\section*{Berry connection and curvature of positive-energy Dirac spinors}

\subsection*{Premises and definitions}

In units with $\hbar=c=1$, a free Dirac particle of mass $m$ and momentum $\mathbf p$ has the Hamiltonian
\begin{equation}\label{eq:H}
H=\boldsymbol\alpha\cdot\mathbf p+\beta m,\qquad
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
where $\boldsymbol\sigma$ is the vector of Pauli matrices. The spin operator is $\boldsymbol\Sigma/2$ with $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$. We write $p=|\mathbf p|$, $E=\sqrt{p^2+m^2}$ and, for $p>0$, $\mathbf n=\mathbf p/p$. Either $m>0$ and $\mathbf p$ is arbitrary, or $m=0$ and $\mathbf p\neq0$; in both cases $E>0$. The symbols $\nabla$ and $\partial_i$ denote derivatives with respect to momentum. The $\mathbf e_i$ are right-handed Cartesian unit vectors, repeated indices are summed, and multiples of a unit matrix are written as scalars.

The two positive-energy spinors, boosted from rest and normalised to unity, are the columns of the $4\times2$ matrix
\begin{equation}\label{eq:U}
U(\mathbf p)=N\begin{pmatrix}1\\ \boldsymbol\sigma\cdot\mathbf b\end{pmatrix},\qquad
\mathbf b=\frac{\mathbf p}{E+m},\qquad
N=\sqrt{\frac{E+m}{2E}} .
\end{equation}
Their Berry connection and Berry curvature are vectors whose components are $2\times2$ matrices, defined by
\begin{equation}\label{eq:def}
\mathbf A=iU^\dagger\nabla U,\qquad
\mathbf F=\nabla\times\mathbf A-i\,\mathbf A\times\mathbf A .
\end{equation}
In components the second definition reads
\begin{equation}\label{eq:Fij}
F_{ij}\equiv\epsilon_{ijk}F_k=\partial_iA_j-\partial_jA_i-i[A_i,A_j].
\end{equation}

\subsection*{Statement}

Under these premises the connection is
\begin{equation}\label{eq:A}
\mathbf A=\frac{\mathbf p\times\boldsymbol\sigma}{2E(E+m)},
\end{equation}
and the curvature is
\begin{equation}\label{eq:F}
\mathbf F=-\frac{1}{2E^3}\left[m\,\boldsymbol\sigma+\frac{\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma)}{E+m}\right].
\end{equation}
The curvature equals the spin operator restricted to the positive-energy states, divided by $-E^2$:
\begin{equation}\label{eq:FS}
\mathbf F=-\frac{U^\dagger\boldsymbol\Sigma\,U}{2E^2}.
\end{equation}
For a massive particle at rest, and for a massless particle of helicity $\lambda=\pm\tfrac12$, it reduces respectively to
\begin{equation}\label{eq:limits}
\mathbf F(0)=-\frac{\boldsymbol\sigma}{2m^2},\qquad
\mathbf F_\lambda=-\lambda\,\frac{\mathbf p}{p^3}.
\end{equation}
The second field is that of a monopole at $\mathbf p=0$ with flux $-4\pi\lambda$.

The position operator $\mathbf r$ projected on the positive-energy states has noncommuting components. If the motion under a constant uniform force $\mathbf f$ is generated by the Hamiltonian projected on the same states, the velocity contains a term perpendicular to the force:
\begin{equation}\label{eq:motion}
[r_i,r_j]=i\epsilon_{ijk}F_k,\qquad
\dot{\mathbf p}=\mathbf f,\qquad
\dot{\mathbf r}=\frac{\mathbf p}{E}-\mathbf f\times\mathbf F .
\end{equation}

\subsection*{Proof}

\paragraph{1. The spinors.}
For vectors $\mathbf u$ and $\mathbf w$ with commuting components the Pauli matrices obey
\begin{equation}\label{eq:pauli}
(\boldsymbol\sigma\cdot\mathbf u)(\boldsymbol\sigma\cdot\mathbf w)
=\mathbf u\cdot\mathbf w+i\boldsymbol\sigma\cdot(\mathbf u\times\mathbf w).
\end{equation}
Since $p^2=(E-m)(E+m)$, we have $b^2=(E-m)/(E+m)$ and $1+b^2=2E/(E+m)$. Therefore
\begin{equation}\label{eq:norm}
U^\dagger U=N^2(1+b^2)=1 .
\end{equation}
Applying \eqref{eq:H} to \eqref{eq:U} block by block gives
\begin{equation}\label{eq:eigen}
HU=N\begin{pmatrix}m+p^2/(E+m)\\ \boldsymbol\sigma\cdot\mathbf p-m\,\boldsymbol\sigma\cdot\mathbf b\end{pmatrix}
=N\begin{pmatrix}E\\ E\,\boldsymbol\sigma\cdot\mathbf b\end{pmatrix}=EU .
\end{equation}
Because $H^2=E^2$ and $\mathrm{tr}\,H=0$, each of the eigenvalues $\pm E$ occurs twice. The columns of $U$ are thus an orthonormal basis of the positive-energy space. The matrix $P=UU^\dagger$ projects on that space, and $Q=1-P$ projects on the negative-energy space, so that $QU=0$ and $QH=-EQ$.

For $m>0$, the boost from rest to momentum $\mathbf p$ has rapidity $\eta$ with $\cosh\eta=E/m$. It acts on spinors as $\cosh(\eta/2)+\boldsymbol\alpha\cdot\mathbf n\,\sinh(\eta/2)$. The half-angle formulas give $\cosh(\eta/2)=\sqrt{(E+m)/2m}$ and $\tanh(\eta/2)=p/(E+m)$. The boost therefore carries the rest spinors $U(0)$ into $\sqrt{E/m}\;U(\mathbf p)$, and $U(\mathbf p)$ is this pair rescaled to unit norm.

\paragraph{2. The connection.}
Differentiating \eqref{eq:norm} gives $(\partial_iU^\dagger)U=-U^\dagger\partial_iU$, so each $A_i$ is Hermitian. From \eqref{eq:U} and \eqref{eq:pauli},
\begin{equation}\label{eq:UdU}
U^\dagger\partial_iU
=N(\partial_iN)(1+b^2)+N^2\,\mathbf b\cdot\partial_i\mathbf b
+iN^2\,\boldsymbol\sigma\cdot(\mathbf b\times\partial_i\mathbf b).
\end{equation}
The first two terms add up to $\tfrac12\partial_i[N^2(1+b^2)]$, which vanishes by \eqref{eq:norm}. In the third term,
\begin{equation}
\partial_i\mathbf b=\frac{\mathbf e_i}{E+m}-\frac{\mathbf p\,\partial_iE}{(E+m)^2},\qquad
\mathbf b\times\partial_i\mathbf b=\frac{\mathbf p\times\mathbf e_i}{(E+m)^2},
\end{equation}
because the part of $\partial_i\mathbf b$ along $\mathbf p$ drops out of the cross product. Multiplying \eqref{eq:UdU} by $i$ and reversing the order in the cross product, we obtain
\begin{equation}\label{eq:Ai}
A_i=g\,\boldsymbol\sigma\cdot(\mathbf e_i\times\mathbf p),\qquad
g=\frac{N^2}{(E+m)^2}=\frac{1}{2E(E+m)} .
\end{equation}
The triple product is cyclic, so $\boldsymbol\sigma\cdot(\mathbf e_i\times\mathbf p)=(\mathbf p\times\boldsymbol\sigma)_i$. This proves \eqref{eq:A}.

\paragraph{3. The curl.}
The factor $g$ depends on momentum through $E$, and $\nabla E=\mathbf p/E$. Hence
\begin{equation}
\nabla g=\frac{g'}{E}\,\mathbf p,\qquad
g'=\frac{dg}{dE}=-\frac{2E+m}{2E^2(E+m)^2}=-2(2E+m)\,g^2 .
\end{equation}
The Pauli matrices do not depend on $\mathbf p$ and enter linearly, so the identities of vector calculus apply to them:
\begin{equation}
\nabla\times(\mathbf p\times\boldsymbol\sigma)=\boldsymbol\sigma-3\boldsymbol\sigma=-2\boldsymbol\sigma,\qquad
\mathbf p\times(\mathbf p\times\boldsymbol\sigma)=\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma)-p^2\boldsymbol\sigma .
\end{equation}
The product rule for the curl of $g\,\mathbf p\times\boldsymbol\sigma$ then yields
\begin{equation}\label{eq:curl}
\nabla\times\mathbf A=-\left(2g+\frac{p^2g'}{E}\right)\boldsymbol\sigma
+\frac{g'}{E}\,\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma).
\end{equation}

\paragraph{4. The commutator term.}
Equation \eqref{eq:pauli} implies $[\boldsymbol\sigma\cdot\mathbf u,\boldsymbol\sigma\cdot\mathbf w]=2i\boldsymbol\sigma\cdot(\mathbf u\times\mathbf w)$. For the vectors in \eqref{eq:Ai}, expansion of the double cross product gives $(\mathbf e_i\times\mathbf p)\times(\mathbf e_j\times\mathbf p)=\epsilon_{ijk}p_k\,\mathbf p$. It follows that
\begin{equation}\label{eq:comm}
[A_i,A_j]=2ig^2\epsilon_{ijk}p_k\,(\mathbf p\cdot\boldsymbol\sigma),\qquad
-i\,\mathbf A\times\mathbf A=2g^2\,\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma),
\end{equation}
where the second form uses $(\mathbf A\times\mathbf A)_k=\tfrac12\epsilon_{kij}[A_i,A_j]$.

\paragraph{5. The curvature.}
Add \eqref{eq:curl} and the second equation of \eqref{eq:comm}. With $p^2=(E-m)(E+m)$, the coefficient of $\boldsymbol\sigma$ is
\begin{equation}
-2g-\frac{p^2g'}{E}
=\frac{-2E^2+(E-m)(2E+m)}{2E^3(E+m)}
=-\frac{m}{2E^3}.
\end{equation}
The coefficient of $\mathbf p\,(\mathbf p\cdot\boldsymbol\sigma)$ is
\begin{equation}
\frac{g'}{E}+2g^2=2g^2\left(1-\frac{2E+m}{E}\right)=-\frac{1}{2E^3(E+m)} .
\end{equation}
These are the two coefficients of \eqref{eq:F}. Steps 2 to 5 involve no division by $m$, so they hold for $m=0$ as well.

\paragraph{6. Change of basis.}
Another smooth orthonormal basis of the positive-energy space has the form $\tilde U=UW$, with $W(\mathbf p)$ a unitary $2\times2$ matrix. Definition \eqref{eq:def} gives $\tilde{\mathbf A}=W^\dagger\mathbf AW+iW^\dagger\nabla W$. The covariant derivative $D_i=\partial_i-iA_i$ therefore satisfies
\begin{equation}\label{eq:D}
\tilde D_i=W^\dagger D_iW,\qquad [D_i,D_j]=-iF_{ij},
\end{equation}
the second relation being \eqref{eq:Fij} rewritten. Together they give $\tilde{\mathbf F}=W^\dagger\mathbf FW$. The form \eqref{eq:A} belongs to the basis \eqref{eq:U}, whereas the eigenvalues of each component of $\mathbf F$ are independent of the basis.

\paragraph{7. Relation to the spin.}
From $U^\dagger\partial_jU=-iA_j$ and its adjoint we have $(\partial_iU^\dagger)P\,\partial_jU=A_iA_j$. Second derivatives of $U$ cancel in $\partial_iA_j-\partial_jA_i$, so \eqref{eq:Fij} becomes
\begin{equation}\label{eq:FQ}
F_{ij}=i\left[(\partial_iU^\dagger)\,Q\,\partial_jU-(\partial_jU^\dagger)\,Q\,\partial_iU\right].
\end{equation}
Differentiating \eqref{eq:eigen} gives $\alpha_jU+H\partial_jU=(p_j/E)U+E\,\partial_jU$. Multiplication from the left by $Q$, and separately by $U^\dagger$, yields
\begin{equation}
Q\,\partial_jU=\frac{Q\,\alpha_jU}{2E},\qquad U^\dagger\alpha_jU=\frac{p_j}{E}.
\end{equation}
Since $Q=Q^2=1-UU^\dagger$, these relations give
\begin{equation}
(\partial_iU^\dagger)\,Q\,\partial_jU=\frac{1}{4E^2}\left(U^\dagger\alpha_i\alpha_jU-\frac{p_ip_j}{E^2}\right).
\end{equation}
The last term is symmetric in $i$ and $j$ and cancels in \eqref{eq:FQ}. With $[\alpha_i,\alpha_j]=2i\epsilon_{ijk}\Sigma_k$, the remainder is $F_{ij}=-\epsilon_{ijk}U^\dagger\Sigma_kU/(2E^2)$, which proves \eqref{eq:FS}.

\paragraph{8. Components and the rest limit.}
Let $\mathbf t$ be a unit vector perpendicular to $\mathbf p$. Using $m+p^2/(E+m)=E$ in \eqref{eq:F}, we find
\begin{equation}\label{eq:comp}
\mathbf n\cdot\mathbf F=-\frac{\mathbf n\cdot\boldsymbol\sigma}{2E^2},\qquad
\mathbf t\cdot\mathbf F=-\frac{m\;\mathbf t\cdot\boldsymbol\sigma}{2E^3}.
\end{equation}
The longitudinal component has eigenvalues $\pm1/(2E^2)$, and those of a transverse component are $m/E$ times these. For $m>0$, setting $\mathbf p=0$ and $E=m$ in \eqref{eq:F} gives the first formula of \eqref{eq:limits}.

\paragraph{9. The massless limit.}
Define $\Lambda=\mathbf n\cdot\boldsymbol\sigma/2$. It commutes with $\boldsymbol\sigma\cdot\mathbf b$, so $\tfrac12(\mathbf n\cdot\boldsymbol\Sigma)U=U\Lambda$, and its eigenvalues $\lambda=\pm\tfrac12$ are the helicities of the four-component spinors. For $m=0$ we have $E=p$, and \eqref{eq:F} becomes $\mathbf F=-\Lambda\,\mathbf p/p^3$. On a helicity eigenstate this is the second formula of \eqref{eq:limits}.

To show that each helicity carries a connection of its own, compute the covariant derivative of $\Lambda$. Direct differentiation gives $\partial_i\Lambda=(\sigma_i-n_i\,\mathbf n\cdot\boldsymbol\sigma)/(2p)$, and \eqref{eq:Ai} gives $-i[A_i,\Lambda]=-gp\,(\sigma_i-n_i\,\mathbf n\cdot\boldsymbol\sigma)$. Since $1-2gp^2=m/E$, their sum is
\begin{equation}\label{eq:DL}
[D_i,\Lambda]=\frac{m}{2Ep}\,(\sigma_i-n_i\,\mathbf n\cdot\boldsymbol\sigma),
\end{equation}
which vanishes for $m=0$. With polar angles $\theta<\pi$ and $\varphi$ of $\mathbf p$, take as the columns of $W$ the helicity eigenvectors
\begin{equation}
\chi_{1/2}=\begin{pmatrix}\cos(\theta/2)\\ e^{i\varphi}\sin(\theta/2)\end{pmatrix},\qquad
\chi_{-1/2}=\begin{pmatrix}-e^{-i\varphi}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
Then $W^\dagger\Lambda W=\sigma_z/2$ is constant. For $m=0$, equations \eqref{eq:D} and \eqref{eq:DL} require $[\tilde A_i,\sigma_z]=0$, so $\tilde{\mathbf A}$ is diagonal. The term $\chi_\lambda^\dagger\mathbf A\chi_\lambda$ vanishes because $\chi_\lambda^\dagger\boldsymbol\sigma\chi_\lambda=2\lambda\mathbf n$ is parallel to $\mathbf p$. With $\mathbf e_\varphi$ the azimuthal unit vector, the diagonal elements and their curls are
\begin{equation}
\tilde{\mathbf A}_\lambda=i\chi_\lambda^\dagger\nabla\chi_\lambda
=-\lambda\,\frac{1-\cos\theta}{p\sin\theta}\,\mathbf e_\varphi,\qquad
\nabla\times\tilde{\mathbf A}_\lambda=-\lambda\,\frac{\mathbf p}{p^3}.
\end{equation}
The outward flux through a sphere about the origin is $4\pi p^2(-\lambda/p^2)=-4\pi\lambda$. By Stokes' theorem a connection smooth on the whole sphere would give zero flux. Hence no choice of phase makes $\chi_\lambda$ smooth for all directions.

\paragraph{10. Position and velocity.}
A positive-energy wave function has the form $U(\mathbf p)\psi(\mathbf p)$ with a two-component amplitude $\psi$. The position operator is $\mathbf x=i\nabla$, and its projection acts on $\psi$ as
\begin{equation}
\mathbf r\,\psi=U^\dagger\,i\nabla(U\psi)=(i\nabla+\mathbf A)\,\psi .
\end{equation}
Thus $r_i=iD_i$, and \eqref{eq:D} gives $[r_i,r_j]=iF_{ij}$, the first relation of \eqref{eq:motion}.

Now add the potential energy $V=-\mathbf f\cdot\mathbf x$. By the premise of \eqref{eq:motion}, its matrix elements between positive and negative energies are dropped. The amplitude then evolves with
\begin{equation}\label{eq:Hplus}
H_+=E-\mathbf f\cdot\mathbf r
=E-i\,\mathbf f\cdot\nabla+\frac{\boldsymbol\sigma\cdot(\mathbf p\times\mathbf f)}{2E(E+m)} .
\end{equation}
The last term, $-\mathbf f\cdot\mathbf A$, is the spin-orbit coupling. For $m>0$ and to first order in $p/m$ it equals $\boldsymbol\sigma\cdot(\nabla_{\mathbf x}V\times\mathbf p)/(4m^2)$. The Heisenberg equations, with $[r_j,p_i]=i\delta_{ij}$, give
\begin{equation}
\dot p_i=i[H_+,p_i]=f_i,\qquad
\dot r_i=i[H_+,r_i]=\partial_iE-if_j[r_j,r_i]=\frac{p_i}{E}-\epsilon_{ijk}f_jF_k .
\end{equation}
This completes the proof of \eqref{eq:motion}.

\subsection*{Consequence: sideways shift on acceleration from rest}

Let $m>0$ and $\mathbf f=f\,\mathbf e_x$ with $f>0$. Take a wave packet centred at $\mathbf p=0$ at time $t=0$, with $\sigma_z=s=\pm1$. In the limit of vanishing momentum spread at fixed $t$, functions of momentum are evaluated at the centre $\mathbf p=ft\,\mathbf e_x$. On this line $A_x=0$, so the spin-orbit term of \eqref{eq:Hplus} vanishes and $s$ is conserved. Equations \eqref{eq:motion} and \eqref{eq:comp} give the mean transverse velocity
\begin{equation}\label{eq:vy}
\langle\dot r_y\rangle=f\langle F_z\rangle=-s\,\frac{fm}{2E^3}.
\end{equation}
Integrating over time with $dp=f\,dt$, the displacement accumulated up to momentum $p$ is
\begin{equation}\label{eq:shift}
\delta y=-s\int_0^p\frac{m\,dq}{2(q^2+m^2)^{3/2}}=-s\,\frac{p}{2mE}.
\end{equation}
It is independent of the strength of the force, opposite for the two spin states, and smaller in magnitude than $1/(2m)$ because $p<E$.

\subsection*{Numerical illustration: a model of the bulk conduction band of Bi$_2$Se$_3$}

We assume that the conduction and valence bands are described by the isotropic Hamiltonian
\begin{equation}
H=\hbar v\,\boldsymbol\alpha\cdot\mathbf k+\beta\Delta,\qquad
E=\sqrt{(\hbar vk)^2+\Delta^2},
\end{equation}
where $\mathbf k$ is the wave vector and $E$ is measured from midgap. The conduction band is the positive-energy pair, and $\boldsymbol\sigma$ acts on its two degenerate states. The gap $2\Delta$ is set to the compiled value of 0.3 eV for Bi$_2$Se$_3$ (listed by Park 2016). The velocity parameter is assumed to be $\hbar v=0.3$ eV\,nm. All numbers below are results of this model.

The Hamiltonian follows from \eqref{eq:H} by $\mathbf p\to\hbar v\mathbf k$ and $m\to\Delta$. Each derivative with respect to $\mathbf k$ supplies a factor $\hbar v$, so the connection becomes a length and the curvature an area:
\begin{equation}
\mathbf A^{(k)}=\frac{(\hbar v)^2\,\mathbf k\times\boldsymbol\sigma}{2E(E+\Delta)},\qquad
\mathbf F^{(k)}=-\frac{(\hbar v)^2}{2E^3}\left[\Delta\,\boldsymbol\sigma+\frac{(\hbar v)^2\,\mathbf k\,(\mathbf k\cdot\boldsymbol\sigma)}{E+\Delta}\right].
\end{equation}
The length that replaces $1/m$ is $\ell=\hbar v/\Delta=2$ nm. At the band edge the curvature is $-\boldsymbol\sigma\,\ell^2/2$, with $\ell^2/2=2$ nm$^2$.

Consider a state 0.1 eV above the edge with $\mathbf k$ along $x$. It has $E=0.250$ eV and $k=0.667$ nm$^{-1}$. The transverse components of the connection have eigenvalues of magnitude $(\hbar v)^2k/[2E(E+\Delta)]=0.300$ nm. By \eqref{eq:comp}, $F^{(k)}_x=-F_\parallel\sigma_x$ and $F^{(k)}_z=-F_\perp\sigma_z$, where
\begin{equation}
F_\parallel=\frac{(\hbar v)^2}{2E^2}=0.720\ \mathrm{nm}^2,\qquad
F_\perp=\frac{(\hbar v)^2\Delta}{2E^3}=0.432\ \mathrm{nm}^2 .
\end{equation}
In the coefficient of $\sigma_x$ in $F^{(k)}_x$, the curl \eqref{eq:curl} contributes $-0.900$ nm$^2$ and the commutator term \eqref{eq:comm} contributes $+0.180$ nm$^2$. The ratio of $F_\parallel$ to the massless monopole value $1/(2k^2)$ at the same wave vector is $(\hbar vk/E)^2=0.640$.

The wave vector $k$ is varied in the figure, which compares $F_\parallel$ and $F_\perp$ with the monopole value at fixed $\Delta=0.15$ eV and $\hbar v=0.3$ eV\,nm. For $k\ell\ll1$ the curvature is isotropic and both components level off at $\ell^2/2=2.0$ nm$^2$, whereas the monopole value diverges. Beyond the crossover near $k=1/\ell=0.50$ nm$^{-1}$, $F_\parallel$ approaches $1/(2k^2)$ from below, while $F_\perp$ falls faster and tends to $1/(2\ell k^3)$.

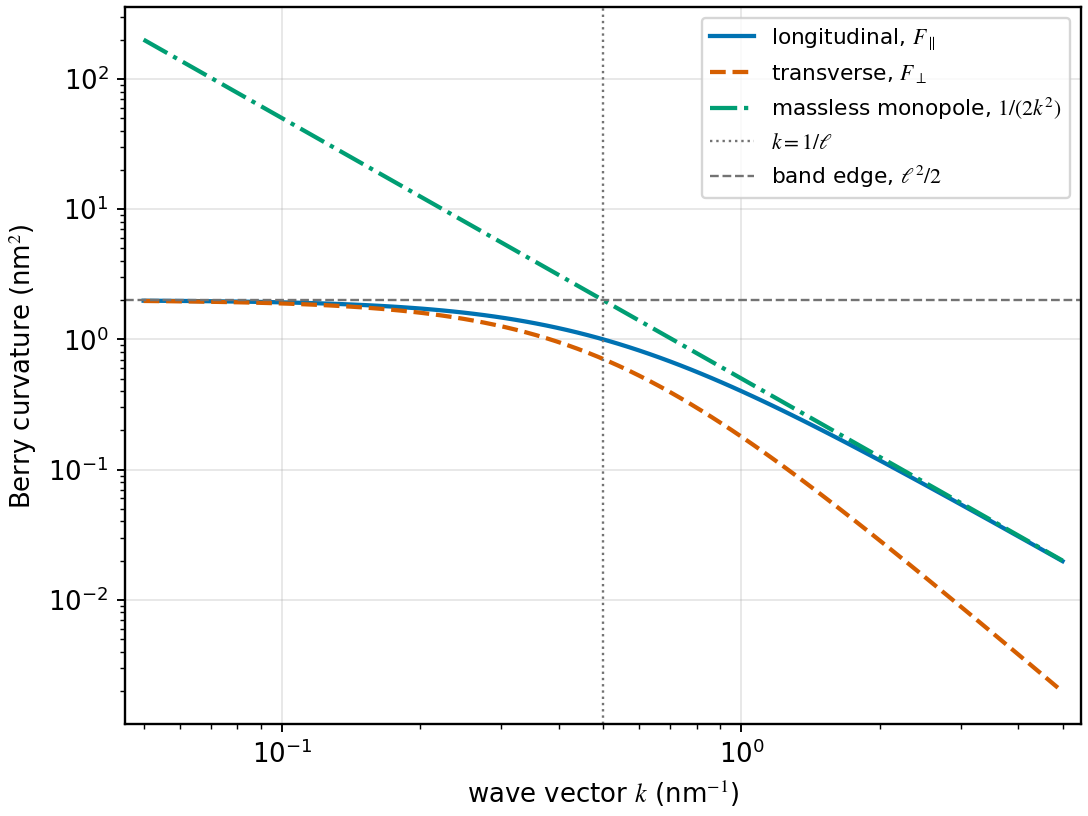

Finally, apply an electric field $\mathcal E=1000$ V/cm along $-x$, so that an electron of charge $-e$ feels the force $f=e\mathcal E$ along $+x$. Under the projected dynamics \eqref{eq:Hplus}, which contains no scattering, a packet starting at the band edge reaches the state above after $\hbar k/f=4.39$ ps. For $s=+1$, equations \eqref{eq:vy} and \eqref{eq:shift} give its transverse velocity at that moment and its accumulated displacement:
\begin{equation}
\langle\dot r_y\rangle=-\frac{fF_\perp}{\hbar}=-65.6\ \mathrm{m/s},\qquad
\delta y=-\frac{\ell}{2}\,\frac{\hbar vk}{E}=-0.800\ \mathrm{nm}.
\end{equation}
Both signs are reversed for $s=-1$, so the centres of two packets that start together with opposite $s$ end up 1.60 nm apart.